# Clean H-terminated Si contacts: yield and cycle limit

## Question

A model deposition process is meant to grow a film on HfO₂ and to leave the H-terminated Si contacts beside it bare. There are $M$ contacts. They do not overlap, and each has area $A$. A contact is clean if no nucleus has formed on it.

The following conventions hold throughout.

- $N_0\ge 0$ is the mean number of starting defects per unit contact area. Each starting defect counts as a nucleus.
- $J>0$ is the mean number of new nuclei per unit contact area and per cycle. It is the same in every cycle.
- $n=0,1,2,\dots$ is the number of completed cycles, and $n=0$ denotes the prepared surface before the first cycle.
- $Y_n$ is the probability that all $M$ contacts are clean after $n$ cycles.
- $Y_r$, with $0<Y_r<1$, is the required value of this probability. A cycle number $n$ is allowed if $Y_n\ge Y_r$.

Abbreviations are $a=MA$ for the total contact area, $\nu_n=N_0+Jn$ for the mean density of nuclei, and $B=\ln(1/Y_r)>0$ for the yield budget.

**(a)** Scatter a fixed number of nuclei over a large population of contacts, and derive $Y_n$ and the cycle limit. (7 marks)

**(b)** Derive both results again by following the survival of the clean state from stage to stage. (7 marks)

**(c)** State what each route assumes, and show by an example where the two sets of premises differ. (6 marks)

**(d)** Evaluate the cycle limit for a model set of contacts, and find what a longer process would need. (6 marks)

**(e)** Decide how many cycles are allowed on two poorer starting surfaces. (4 marks)

The result to be shown is

$$Y_n=e^{-MA(N_0+Jn)},\qquad n\le\frac{1}{J}\left[\frac{\ln(1/Y_r)}{MA}-N_0\right].$$

## Solution to (a): scattering a fixed number of nuclei

**Step 1: one region in place of $M$ contacts.** All contacts are clean when no nucleus lies on their union. The contacts do not overlap, so this union has area $a=MA$. The task is to find the probability that a region of area $a$ is empty.

**Step 2: the population.** Let the $M$ tested contacts belong to a larger population of like contacts with total area $S>a$. The HfO₂ between the contacts is not part of $S$. After $n$ cycles the population carries a fixed whole number $K$ of nuclei, with

$$K=S\nu_n .$$

Each nucleus is placed uniformly over $S$ and independently of the others. If $\nu_n=0$, there are no nuclei and $Y_n=1$, in agreement with the stated result. For $\nu_n>0$ the population area belonging to $K$ nuclei is $S=K/\nu_n$.

**Step 3: all nuclei miss.** One nucleus lands on the tested contacts with probability $a/S$. With $m=a\nu_n$ this is

$$\frac{a}{S}=\frac{a\nu_n}{K}=\frac{m}{K}.$$

The placements are independent, so the probability that all $K$ nuclei miss is

$$P_K=\left(1-\frac{m}{K}\right)^{K}.$$

The mean number of nuclei on the tested contacts is $K\cdot m/K=m$ for every $K$.

**Step 4: the large population.** For $0\le t\le x<1$ the function $1/(1-t)$ lies between $1$ and $1/(1-x)$. Integration over $t$ from $0$ to $x$ gives

$$x\le-\ln(1-x)\le\frac{x}{1-x}.$$

Put $x=m/K$ with $K>m$ and multiply by $K$:

$$m\le-\ln P_K\le\frac{m}{1-m/K}.$$

As $K\to\infty$ at fixed $m$, the right-hand bound tends to $m$. Hence $-\ln P_K\to m$, and

$$Y_n=e^{-m}=e^{-MA(N_0+Jn)}.$$

**Step 5: one contact and the whole set.** The same argument with $A$ in place of $a$ gives the probability that one chosen contact is clean,

$$y_n=e^{-A(N_0+Jn)},\qquad Y_n=y_n^{M}.$$

The expected fraction of clean contacts is $y_n$, and the expected number of contacts with at least one nucleus is $M(1-y_n)$. The requirement $Y_r$ refers to $Y_n$, the probability that the whole set is clean.

**Step 6: the cycle limit.** The logarithm is an increasing function, so $Y_n\ge Y_r$ is equivalent to $-a(N_0+Jn)\ge-B$, or

$$a(N_0+Jn)\le B.$$

Division by $a>0$, subtraction of $N_0$ and division by $J>0$ keep the direction of the inequality:

$$n\le x_r,\qquad x_r=\frac{1}{J}\left(\frac{B}{a}-N_0\right).$$

Since $n$ is a whole number, the largest allowed cycle number is

$$n_{\max}=\lfloor x_r\rfloor\quad\text{if }x_r\ge0,$$

where $\lfloor x_r\rfloor$ is the largest whole number not above $x_r$. If $x_r<0$, no $n\ge0$ satisfies the condition, and the prepared surface itself misses the requirement.

## Solution to (b): survival from stage to stage

This route uses neither a population nor a total count of nuclei. It asks for the chance that a clean set of contacts stays clean through the next stage.

**Step 1: stages.** Stage 0 is the preparation of the surface. Stage $k$, with $k=1,\dots,n$, is the $k$-th cycle. Let $q_k(s)$ be the probability that stage $k$ puts no nucleus on a part of the contacts with area $s$, given that all tested contacts were clean when the stage began. The part may extend over several contacts.

Two premises are made for each stage, under this same condition.

1. Events on parts that do not overlap are independent.
2. A small patch of area $\delta$ receives at least one nucleus with probability $\lambda_k\delta+o(\delta)$, where $o(\delta)/\delta\to0$ as $\delta\to0$. The rate is $\lambda_0=N_0$ for the preparation and $\lambda_k=J$ for each cycle.

**Step 2: an equation in the area.** Enlarge a part of area $s$ by a patch of area $\delta$. The enlarged part stays empty if both pieces do, so

$$q_k(s+\delta)=q_k(s)\,[1-\lambda_k\delta+o(\delta)].$$

Subtract $q_k(s)$, divide by $\delta$ and let $\delta\to0$:

$$\frac{dq_k}{ds}=-\lambda_kq_k,\qquad q_k(0)=1.$$

The same relation written between $s-\delta$ and $s$ shows that $q_k$ is continuous and gives the same derivative from the left.

**Step 3: its solution.** The product rule gives

$$\frac{d}{ds}\left[e^{\lambda_ks}q_k(s)\right]=e^{\lambda_ks}\left(\lambda_kq_k+\frac{dq_k}{ds}\right)=0.$$

The bracket is therefore constant, and its value at $s=0$ is 1. For the full contact area,

$$q_0(a)=e^{-N_0a},\qquad q_k(a)=e^{-Ja}\quad(k\ge1).$$

**Step 4: the chain of stages.** The set is clean after cycle $k$ if it was clean after cycle $k-1$ and cycle $k$ adds no nucleus. The product rule for conditional probabilities gives

$$Y_0=e^{-N_0a},\qquad Y_k=Y_{k-1}\,e^{-Ja}.$$

Applying the second relation $n$ times yields

$$Y_n=e^{-N_0a}\left(e^{-Ja}\right)^n=e^{-MA(N_0+Jn)}.$$

A set that is still clean thus faces the same risk $1-e^{-Ja}$ in each further cycle.

**Step 5: the cycle limit as a budget.** Define the remaining budget $R_n=\ln(Y_n/Y_r)$. A cycle number is allowed when $R_n\ge0$. The chain gives

$$R_0=B-N_0a,\qquad R_n=R_{n-1}-Ja.$$

The preparation spends $N_0a$ and each cycle spends $Ja$. After $n$ cycles $R_n=R_0-nJa$, so the condition $R_n\ge0$ reads

$$n\le\frac{R_0}{Ja}=\frac{1}{J}\left[\frac{\ln(1/Y_r)}{MA}-N_0\right].$$

Three cases follow from the starting budget.

- If $R_0<0$, the starting defects alone exceed the budget. No cycle is allowed, and the prepared surface already fails.
- If $0\le R_0<Ja$, the prepared surface passes, but the first cycle would overspend the budget. Again no cycle is allowed.
- If $R_0\ge Ja$, at least one cycle is allowed.

The condition for at least one cycle is therefore $MA(N_0+J)\le\ln(1/Y_r)$.

## Solution to (c): what each route assumes

**Shared premises.** A nucleus spoils the contact on which it forms, and it does not vanish later. Film that spreads sideways from the HfO₂ onto a contact is not counted. The mean density grows by the same $J$ in each cycle. If the cycles have different values $J_k$, the total density in (a) and the product of survival factors in (b) both lead to

$$Y_n=\exp\left[-MA\left(N_0+\sum_{k=1}^{n}J_k\right)\right].$$

**Premises of route (a).** The total number of nuclei in the population is fixed by its area. Every nucleus is placed uniformly and independently of all others. The population is taken to be infinitely large at fixed density. The order in which the nuclei arrive does not enter.

Independence of separate regions is a result of this route and is reached in the limit. For two separate regions of area $s$ each, with $2s<S$, and for finite $K\ge1$, the probability that both are empty is $(1-2s/S)^K$. The product of the two single probabilities is $(1-s/S)^{2K}$. The identity

$$\left(1-\frac{s}{S}\right)^2=1-\frac{2s}{S}+\frac{s^2}{S^2}$$

shows that the product is larger, so the regions are not independent at finite $K$.

**Premises of route (b).** Independence of separate regions is assumed from the start, together with a uniform rate per area. The rates refer to a set of contacts that is still clean. What happens on a contact after its first nucleus does not enter. If a nucleus seeds further nuclei on its own contact in later cycles, the chain in (b) is unchanged. The total count then grows by more than the primary nuclei, and the count used in (a) no longer has the assumed form.

**Example: clusters.** Suppose that each nucleation event puts $g$ nuclei at one point, and that the events themselves are independent and uniform. Let $N_0$ and $J$ still be obtained by counting single nuclei. The nuclei are then not placed independently, so route (a) does not apply to them. Route (b) asks for the probability of at least one nucleus on a patch, which is set by the density of events. Its rates become $N_0/g$ and $J/g$, and

$$Y_n=e^{-MA(N_0+Jn)/g},\qquad n\le\frac{1}{J}\left[\frac{g\ln(1/Y_r)}{MA}-N_0\right].$$

Route (a) gives the same expression once whole clusters are scattered in place of single nuclei. The density in the yield formula is thus the density of independent nucleation events.

## Solution to (d): numbers for a model set

The set has $M=$ 10⁷ square contacts with a side of 20 nm, and the required yield is $Y_r=$ 0.9. The assumed starting density is $N_0=$ 1000 cm⁻², and the assumed nucleation rate is $J=$ 50 cm⁻² per cycle. The results belong to this model.

**Area and budget.** The total contact area is $a=$ 4.00 × 10⁻⁵ cm². The budget is $B=$ 0.1054. The preparation spends $N_0a=$ 0.04000, and each cycle spends $Ja=$ 0.002000.

**Limit.** The bound is $x_r=$ 32.68, so $n_{\max}=$ 32 cycles. The neighbouring yields confirm the rounding:

- after 32 cycles, $Y_n=$ 0.9012, which meets the requirement;
- after 33 cycles, $Y_n=$ 0.8994, which misses it.

At $n_{\max}$ the expected number of contacts with at least one nucleus is $M(1-y_n)=$ 0.104.

**Twice as many contacts.** Replacing $M$ by $2M$ at the same $Y_r$ changes the bound to

$$x_r'=\frac{1}{J}\left(\frac{B}{2a}-N_0\right)=\frac{x_r}{2}-\frac{N_0}{2J}.$$

For $N_0>0$ the bound falls to less than half. Here it becomes 6.34, which allows 6 cycles.

**A process of 100 cycles.** First consider a better starting surface at unchanged $J$. With $N_0=0$ the bound reaches its largest value,

$$\frac{B}{Ja},$$

which is 52.68 and allows 52 cycles. This is below 100, so removing the starting defects does not suffice. The nucleation rate has to fall. At unchanged $N_0$, solving the yield condition for $J$ gives

$$J\le\frac{1}{n}\left(\frac{B}{a}-N_0\right),$$

which for $n=$ 100 is 16.3 cm⁻² per cycle.

**Clusters of two.** If the counted nuclei come in point-like pairs, the formula in (c) with $g=2$ gives the bound 85.36, or 85 cycles. Treating the paired nuclei as independent would therefore understate the limit.

The probability $Y_n$ that all contacts are clean is plotted against the cycle number $n$, with continuous lines as guides between whole cycles, for $M=$ 10⁷ contacts with a side of 20 nm. Unless a curve's label states a change, $N_0=$ 1000 cm⁻² and $J=$ 50 cm⁻² per cycle; the lowered rate is $J=$ 16.3 cm⁻² per cycle. Removing the starting defects or pairing the nuclei moves the crossing with $Y_r$ to later cycles, but only the curve with the lowered $J$ stays above $Y_r$ until it meets it at $n=$ 100.

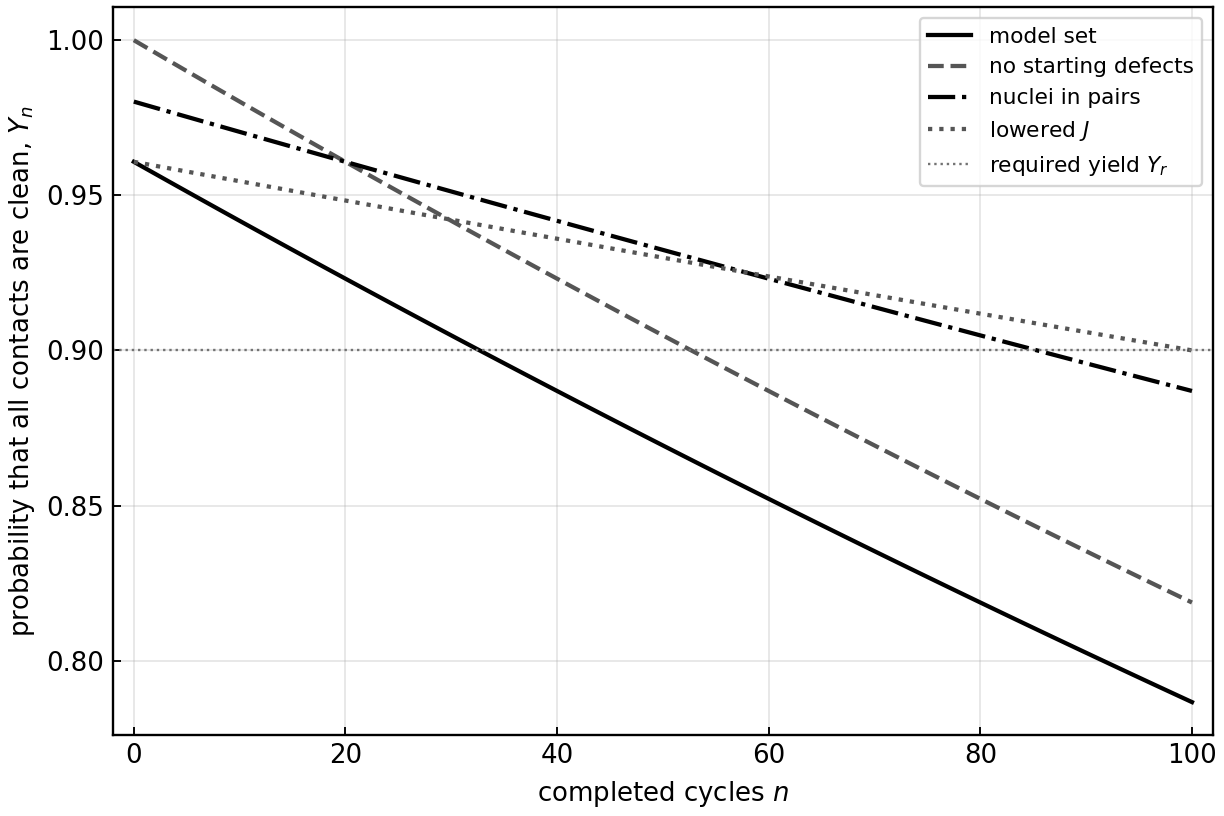

## Solution to (e): two poorer starting surfaces

The contacts, $Y_r$ and $J$ are those of (d). The two further starting densities, 2600 cm⁻² and 3000 cm⁻², are assumed. The table compares them with the surface of (d).

| $N_0$ (cm⁻²) | spent at start, $N_0a$ | spent after one cycle, $(N_0+J)a$ | starting yield $Y_0$ | cycles allowed |
|---|---|---|---|---|
| 1000 | 0.04000 | 0.04200 | 0.9608 | 32 |
| 2600 | 0.1040 | 0.1060 | 0.9012 | none |
| 3000 | 0.1200 | 0.1220 | 0.8869 | none |

The budget is $B=$ 0.1054 in all three rows. On the second surface the starting defects fit into the budget, and the prepared contacts meet the requirement. One cycle brings the spending above $B$, so no cycle is allowed. On the third surface the starting defects alone exceed $B$. Its yield is below $Y_r$ before the first cycle, and lowering $J$ cannot restore it, because $Y_n\le Y_0$ for every $J>0$.